# Radial moments of the Dirac 1s state

## Premises and conventions

I want the moments $\langle r^k\rangle$ of the lowest bound state of a Dirac electron in a Coulomb field, and the share of the norm carried by its small component. I start from four premises.

1. One electron moves in the static, classical field of a fixed point nucleus of charge number $Z$. No other charge screens the nucleus. I call this the bare-Z model.
2. The electron obeys the stationary Dirac equation, and its energy $E$ includes the rest energy.
3. The coupling $\zeta=Z\alpha$, with $\alpha$ the fine-structure constant, satisfies $0<\zeta<1$.
4. A bound state is normalisable and has a finite expectation value of the potential energy.

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in units of the Bohr radius $a_0$, the speed of light is $c=1/\alpha$, the potential energy is $V=-Z/r$, and $\zeta=Z/c$.

In the standard representation the four-component spinor $\Psi$ consists of an upper (large) two-spinor $\phi$ and a lower (small) two-spinor $\eta$. With the Pauli matrices $\boldsymbol\sigma$ and $\mathbf p=-i\nabla$, the Dirac equation $H\Psi=E\Psi$ reads

$$
\begin{aligned}
(V+c^2)\,\phi+c\,\boldsymbol\sigma\cdot\mathbf p\,\eta&=E\,\phi,\\
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi+(V-c^2)\,\eta&=E\,\eta .
\end{aligned}\tag{1}
$$

The rest-energy term is $\beta c^2$, where $\beta$ is $+1$ on the upper and $-1$ on the lower components. By $r$ I mean the radial coordinate in this representation, and I take every moment with the full density $\Psi^\dagger\Psi=\phi^\dagger\phi+\eta^\dagger\eta$.

## Reduction to two radial equations

For an $s_{1/2}$ state the upper component has no angular dependence. I take a constant two-spinor $\chi$ with $\chi^\dagger\chi=1$, write $\sigma_r=\boldsymbol\sigma\cdot\mathbf r/r$, and set

$$
\phi=\frac{g(r)}{\sqrt{4\pi}}\,\chi,\qquad
\eta=-\,i\,\frac{f(r)}{\sqrt{4\pi}}\,\sigma_r\chi ,\tag{2}
$$

with real $g$ and $f$. The factor $-i$ is my phase convention, and it fixes the sign of $f$ relative to $g$.

I need the action of $\boldsymbol\sigma\cdot\mathbf p$ on both pieces. Since $\nabla g=g'\,\mathbf r/r$, the first is

$$
\boldsymbol\sigma\cdot\mathbf p\,(g\chi)=-i\,g'\,\sigma_r\chi .
$$

The second contains $\sigma_i\sigma_j\,\partial_i(fx_j/r)$, summed over the Cartesian indices. The tensor

$$
\partial_i\!\left(\frac{fx_j}{r}\right)=\frac fr\,\delta_{ij}+\left(f'-\frac fr\right)\frac{x_ix_j}{r^2}
$$

is symmetric in $i$ and $j$. The antisymmetric part of $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijl}\sigma_l$ therefore drops out, and the trace remains:

$$
\boldsymbol\sigma\cdot\mathbf p\,(f\sigma_r\chi)=-i\left(f'+\frac{2f}{r}\right)\chi .
$$

When I insert (2) into (1), every term of the first equation is proportional to $\chi$ and every term of the second to $\sigma_r\chi$. Removing these factors leaves

$$
(V+c^2-E)\,g=c\left(f'+\frac{2f}{r}\right),\qquad c\,g'=(E+c^2-V)\,f .
$$

I now define $P=rg$ and $Q=rf$, so that $g'=(P'-P/r)/r$ and $f'+2f/r=(Q'+Q/r)/r$. With $V=-Z/r$ the radial equations become

$$
\begin{aligned}
c\left(P'-\frac Pr\right)&=\left(E+c^2+\frac Zr\right)Q,\\
c\left(Q'+\frac Qr\right)&=\left(c^2-E-\frac Zr\right)P .
\end{aligned}\tag{3}
$$

Because $\sigma_r$ is Hermitian and $\sigma_r^2=1$, the density is $\Psi^\dagger\Psi=(P^2+Q^2)/(4\pi r^2)$. It is spherical and independent of $\chi$, so both spin states share it. Integration over the angles gives the radial density and the definition of the moments:

$$
\rho(r)=P^2+Q^2,\qquad \int_0^\infty\rho\,dr=1,\qquad
\langle r^k\rangle=\int_0^\infty r^k\rho\,dr .\tag{4}
$$

## The power at the origin

The point $r=0$ is a regular singular point of (3), so I look for leading terms $P\simeq a\,r^s$ and $Q\simeq b\,r^s$. The derivatives and the $1/r$ terms are of order $r^{s-1}$, while the terms with $E$ and $c^2$ are one order higher. Equating the coefficients of $r^{s-1}$ and dividing by $c$ gives

$$
(s-1)\,a=\zeta\,b,\qquad (s+1)\,b=-\zeta\,a .
$$

A nonzero pair $(a,b)$ requires a vanishing determinant, $s^2-1+\zeta^2=0$. Hence $s=\pm\gamma$, with

$$
\gamma=\sqrt{1-\zeta^2}.\tag{5}
$$

Premise 3 places $\gamma$ between 0 and 1. For $s=-\gamma$ the integrand $\rho/r$ of the potential energy behaves as $r^{-2\gamma-1}$, whose integral diverges at the origin. Premise 4 excludes this root, and I keep $s=\gamma$.

## The nodeless solution

I try a solution in which both components have the same radial shape,

$$
P=A\,r^\gamma e^{-\lambda r},\qquad Q=-q\,P ,
$$

with constants $A$, $\lambda$ and $q$. The trial is justified if it satisfies (3) at every $r$ with $\lambda>0$. Using $P'=(\gamma/r-\lambda)P$ and dividing by $P$, I obtain

$$
\begin{aligned}
c\left(\frac{\gamma-1}{r}-\lambda\right)&=-q\left(E+c^2+\frac Zr\right),\\
-qc\left(\frac{\gamma+1}{r}-\lambda\right)&=c^2-E-\frac Zr .
\end{aligned}
$$

The functions $1/r$ and $1$ are linearly independent, so their coefficients must match separately in each line. This gives four conditions for the three unknowns $q$, $E$ and $\lambda$.

The two conditions from the $1/r$ terms are

$$
q=\frac{1-\gamma}{\zeta},\qquad q=\frac{\zeta}{1+\gamma}.\tag{6}
$$

They agree, because $(1-\gamma)(1+\gamma)=\zeta^2$ by (5). Their product gives

$$
q^2=\frac{1-\gamma}{1+\gamma},\qquad 1+q^2=\frac{2}{1+\gamma}.\tag{7}
$$

The two conditions from the constant terms are

$$
c\lambda=q\,(E+c^2),\qquad q\,c\lambda=c^2-E .
$$

Eliminating $\lambda$ gives $q^2(E+c^2)=c^2-E$. I solve this for $E$, use (7), and return to the first condition with (6):

$$
E=c^2\,\frac{1-q^2}{1+q^2}=\gamma c^2,\qquad
\lambda=q\,c\,(1+\gamma)=\zeta c=Z .\tag{8}
$$

All four conditions hold and $\lambda$ is positive, so the trial function is a bound state.

To identify it I use Sommerfeld's fine-structure formula, which gives the bound-state spectrum of the Dirac equation under premises 1 to 4:

$$
E_{n_r\kappa}=c^2\left[1+\frac{\zeta^2}{\left(n_r+\sqrt{\kappa^2-\zeta^2}\right)^2}\right]^{-1/2}.
$$

Here $\kappa$ is a nonzero integer, with $n_r=0,1,2,\dots$ for $\kappa<0$ and $n_r=1,2,\dots$ for $\kappa>0$. The energy rises with $n_r+\sqrt{\kappa^2-\zeta^2}$, whose least value is $\gamma$, reached at $n_r=0$, $\kappa=-1$. The lowest level is thus $c^2(1+\zeta^2/\gamma^2)^{-1/2}=\gamma c^2$. This equals (8), so my solution is the ground state $1s_{1/2}$. Its binding energy is

$$
E_b=c^2-E=(1-\gamma)\,c^2=\frac{Z^2}{1+\gamma}.\tag{9}
$$

## Normalisation and the weight of the small component

The radial density of this state is

$$
\rho=A^2(1+q^2)\,r^{2\gamma}e^{-2Zr}.
$$

The substitution $x=2Zr$ turns the integrals I need into Euler's integral for the gamma function:

$$
\int_0^\infty r^{\nu}e^{-2Zr}\,dr=\frac{1}{(2Z)^{\nu+1}}\int_0^\infty x^{\nu}e^{-x}\,dx=\frac{\Gamma(\nu+1)}{(2Z)^{\nu+1}}.\tag{10}
$$

The exponential secures convergence at large $r$ for every real $\nu$. At the origin the integral converges for $\nu>-1$ and diverges for $\nu\le-1$.

With $\nu=2\gamma$, the normalisation in (4) requires $A^2(1+q^2)=(2Z)^{2\gamma+1}/\Gamma(2\gamma+1)$, and therefore

$$
\rho(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\;r^{2\gamma}e^{-2Zr}.\tag{11}
$$

Since $Q=-qP$, the components divide this density as $P^2=\rho/(1+q^2)$ and $Q^2=q^2\rho/(1+q^2)$. With (7) and the choice $A>0$,

$$
P=\sqrt{\frac{1+\gamma}{2}}\,\sqrt\rho,\qquad Q=-\sqrt{\frac{1-\gamma}{2}}\,\sqrt\rho .
$$

Integrating the squares gives the weights of the large and small components:

$$
\boxed{\,w_L=\int_0^\infty P^2dr=\frac{1+\gamma}{2},\qquad w_S=\int_0^\infty Q^2dr=\frac{1-\gamma}{2}\,}\tag{12}
$$

The ratio $Q^2/\rho$ is independent of $r$. The small component therefore supplies the same fraction $w_S$ of every finite moment, and the large component, renormalised to one, has the same moments as the full state. Comparison with (9) also gives $w_S=E_b/(2c^2)$: the small-component weight is the binding energy divided by twice the rest energy.

## The moments

I insert (11) into (4) and apply (10) with $\nu=2\gamma+k$:

$$
\langle r^k\rangle=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\cdot\frac{\Gamma(2\gamma+1+k)}{(2Z)^{2\gamma+1+k}} .
$$

Cancelling the common power of $2Z$ gives the result, for real $k$:

$$
\boxed{\,\langle r^k\rangle=\frac{\Gamma(2\gamma+1+k)}{\Gamma(2\gamma+1)\,(2Z)^k},\qquad k>-(2\gamma+1)\,}\tag{13}
$$

The condition on $k$ is the condition $\nu>-1$ of (10), and for smaller $k$ the moment diverges.

The identity $\Gamma(y+1)=y\,\Gamma(y)$ turns (13) into a recurrence,

$$
\langle r^{k+1}\rangle=\frac{2\gamma+1+k}{2Z}\,\langle r^k\rangle .
$$

Starting from $\langle r^0\rangle=1$ and stepping upward with $k=0$ and $k=1$, I find

$$
\langle r\rangle=\frac{2\gamma+1}{2Z},\qquad
\langle r^2\rangle=\frac{(2\gamma+1)(\gamma+1)}{2Z^2}.\tag{14}
$$

Stepping downward with $k=-1$ and $k=-2$, I find

$$
\left\langle\frac1r\right\rangle=\frac{Z}{\gamma},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{2Z}{2\gamma-1}\cdot\frac Z\gamma=\frac{2Z^2}{\gamma\,(2\gamma-1)}.\tag{15}
$$

The moment $\langle 1/r\rangle$ needs $\gamma>0$, which premise 3 guarantees, so the state does satisfy premise 4. The moment $\langle 1/r^2\rangle$ needs $\gamma>1/2$, that is $\zeta<\sqrt3/2$. From hydrogen to bismuth ($Z$ = 83) the coupling is at most 0.606, so this condition holds throughout that range. The moment $\langle 1/r^3\rangle$ would need $\gamma>1$ and diverges for every allowed coupling.

The variance follows from (14) as $\langle r^2\rangle-\langle r\rangle^2=(2\gamma+1)/(4Z^2)$. The maximum of the radial density follows from $d\ln\rho/dr=2\gamma/r-2Z=0$ and lies at $r_{\max}=\gamma/Z$.

## Three checks from the energy

**The moment $\langle 1/r\rangle$.** For a normalised eigenstate that depends differentiably on a parameter, the Hellmann–Feynman theorem equates the derivative of the energy to the expectation value of the derivative of $H$. I treat $Z$ as continuous at fixed $c$. Then $\partial H/\partial Z=-1/r$ and $E=c^2\sqrt{1-Z^2/c^2}$, so

$$
\left\langle\frac1r\right\rangle=-\frac{\partial E}{\partial Z}=\frac{Z}{\sqrt{1-Z^2/c^2}}=\frac Z\gamma ,
$$

in agreement with (15).

**The weights.** I give the electron a variable mass $m$, so that the rest-energy term is $\beta mc^2$. The substitution $r=r'/m$ multiplies both $\mathbf p$ and $1/r$ by $m$, which makes the Hamiltonian $m$ times the one for unit mass. Hence $E=m\gamma c^2$ with the same $\gamma$. The theorem now gives $c^2\langle\beta\rangle=\partial E/\partial m=\gamma c^2$. Since $\langle\beta\rangle=w_L-w_S$ and $w_L+w_S=1$, I recover (12).

**The energy balance.** Let $T$ be the expectation value of the terms with $c\,\boldsymbol\sigma\cdot\mathbf p$ in (1). The angular reduction that led to (3) gives

$$
T=c\int_0^\infty\left[Q\left(P'-\frac Pr\right)-P\left(Q'+\frac Qr\right)\right]dr .
$$

The derivative terms cancel because $Q$ is proportional to $P$. The rest is $-2PQ/r$, and $-2PQ=\sqrt{1-\gamma^2}\,\rho=\zeta\rho$. Thus $T=c\,\zeta\,\langle1/r\rangle=Z^2/\gamma$, which cancels $\langle V\rangle=-Z^2/\gamma$. The sum $T+\langle V\rangle+c^2\langle\beta\rangle$ is then $\gamma c^2$, as (8) requires.

## Origin and scaling of the contraction

I define the nonrelativistic reference by $c\to\infty$ at fixed $Z$ and mark it with the subscript 0. In this limit $\gamma\to1$, $w_S\to0$ and $E_b\to Z^2/2$, and (11) becomes $\rho_0=4Z^3r^2e^{-2Zr}$. The decay constant $\lambda=Z$ does not contain $c$. The whole relativistic change of the radial density therefore comes from lowering the power of $r$ from $2$ to $2\gamma$, together with the normalisation that this entails.

In terms of $x=2Zr$ the ratio of the two densities is

$$
\frac{\rho}{\rho_0}=\frac{2}{\Gamma(2\gamma+1)}\;x^{-2(1-\gamma)} .
$$

It falls monotonically from infinity to zero, so it passes through one at a single point,

$$
x_c=\left[\frac{2}{\Gamma(2\gamma+1)}\right]^{1/(2-2\gamma)},\qquad r_c=\frac{x_c}{2Z}.\tag{16}
$$

The density is raised inside $r_c$ and lowered outside it. Both densities are normalised, so the gain inside equals the loss outside. The probability moved inward is

$$
\Delta=\int_0^{r_c}(\rho-\rho_0)\,dr=G(2\gamma+1,x_c)-G(3,x_c),\tag{17}
$$

where $G(y,x)=\int_0^x t^{y-1}e^{-t}dt/\Gamma(y)$ is the regularised incomplete gamma function.

For the moments I form the ratio of (13) to its value at $\gamma=1$:

$$
R_k=\frac{\langle r^k\rangle}{\langle r^k\rangle_0}=\frac{2\,\Gamma(2\gamma+1+k)}{\Gamma(2\gamma+1)\,\Gamma(3+k)} .\tag{18}
$$

The factor $Z^{-k}$ has cancelled, so $R_k$ depends on the element through $\zeta$ alone. With the digamma function $\psi=\Gamma'/\Gamma$,

$$
\frac{\partial\ln R_k}{\partial\gamma}=2\left[\psi(2\gamma+1+k)-\psi(2\gamma+1)\right].
$$

For positive arguments $\psi$ increases, because $\psi'(y)=\sum_{n\ge0}(y+n)^{-2}>0$. The derivative therefore has the sign of $k$. As $Z$ grows, $\gamma$ falls from 1, so $R_k$ falls steadily below one for $k>0$ and rises steadily above one for $-(2\gamma+1)<k<0$.

For small coupling, $\gamma=1-\zeta^2/2+O(\zeta^4)$. Expanding about $\gamma=1$ at fixed $k>-3$ with the derivative just found gives

$$
R_k=1+C_k\,\zeta^2+O(\zeta^4),\qquad C_k=\psi(3)-\psi(3+k).\tag{19}
$$

The relation $\psi(y+1)=\psi(y)+1/y$ yields $C_2=-7/12$, $C_1=-1/3$, $C_{-1}=1/2$ and $C_{-2}=3/2$. Likewise $w_S=\zeta^2/4+O(\zeta^4)$. At leading order the fractional changes of the moments and the small-component weight thus all grow as $Z^2$.

Without any expansion, I can substitute $\gamma=1-2w_S$ in (14) and (15) and express the four ratios through the weight:

$$
\begin{aligned}
R_1&=1-\tfrac43w_S, & R_2&=\left(1-\tfrac43w_S\right)(1-w_S),\\
R_{-1}&=\frac1{1-2w_S}, & R_{-2}&=\frac1{(1-2w_S)(1-4w_S)} .
\end{aligned}\tag{20}
$$

The fractional contraction of the mean radius is therefore $4/3$ of the small-component weight at every allowed coupling.

The nuclear charge number $Z$ runs in the figure from hydrogen to bismuth ($Z$ = 83) at fixed $\alpha$, and the curves show the four ratios (20) together with the leading-order forms (19) for $k=-1$ and $k=-2$. As $Z$ grows, $R_1$ and $R_2$ fall below one, while $R_{-1}$ and $R_{-2}$ rise above one and increasingly exceed their leading-order forms. The change is largest for $\langle 1/r^2\rangle$, which gives the most weight to the region near the nucleus.

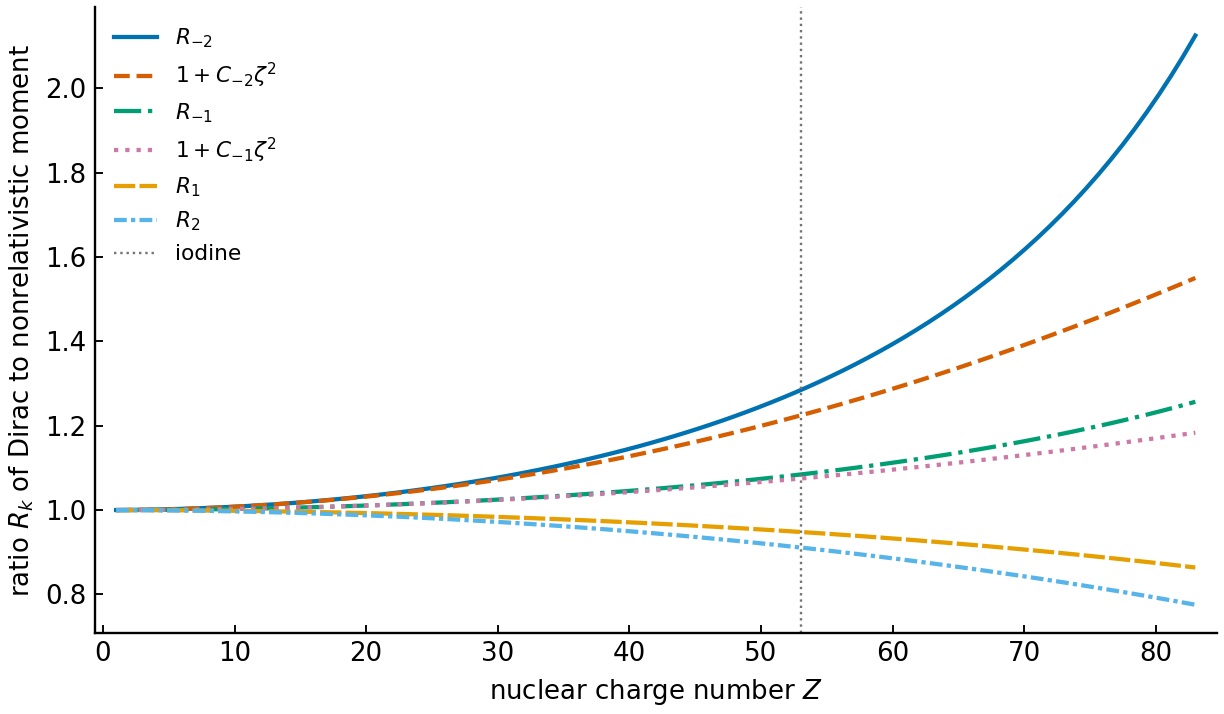

## Numerical illustration: the K shell of iodine

I model the K shell of iodine as two noninteracting electrons in the field of a point charge $Z$ = 53. They occupy the two spin states of (2), which share the density (11). Each number below is a value per electron in this bare-Z model.

With $1/\alpha$ = 137.036, the coupling is $\zeta$ = 0.3868, and (5) gives $\gamma$ = 0.9222. By (13) the moments are finite for $k$ above −2.844, which includes $k=-2$. The amplitude ratio (6) is $q$ = 0.2012, and by (12) the small component carries 3.89 % of the norm. The binding energy (9) is 39.77 keV, against 38.22 keV in the nonrelativistic limit.

The table lists the moments (14) and (15) in atomic units, their values at $\gamma=1$, the ratios (18), and the leading-order ratios (19).

| Moment | Unit | Dirac | Nonrelativistic | $R_k$ | $1+C_k\zeta^2$ |
|---|---|---|---|---|---|
| $\langle r^2\rangle$ | $a_0^2$ | 9.732 × 10⁻⁴ | 0.001068 | 0.9112 | 0.9127 |
| $\langle r\rangle$ | $a_0$ | 0.02683 | 0.02830 | 0.9481 | 0.9501 |
| $\langle 1/r\rangle$ | $a_0^{-1}$ | 57.47 | 53.00 | 1.0844 | 1.0748 |
| $\langle 1/r^2\rangle$ | $a_0^{-2}$ | 7215 | 5618 | 1.2843 | 1.2244 |

The mean radius shrinks from 1.498 pm to 1.420 pm. This is a contraction of 5.19 %, equal to $4w_S/3$ as (20) requires. The maximum of the radial density moves from 0.998 pm to 0.921 pm. By (16) the two densities cross at $r_c$ = 1.22 pm, and by (17) a probability of 0.0390 is moved from outside that radius to inside it.

The leading-order formula (19) underestimates the size of the change for each of the four moments. The largest fractional change among them is that of $\langle1/r^2\rangle$, which rises by 28.4 %, whereas the term of order $\zeta^2$ gives 22.4 %.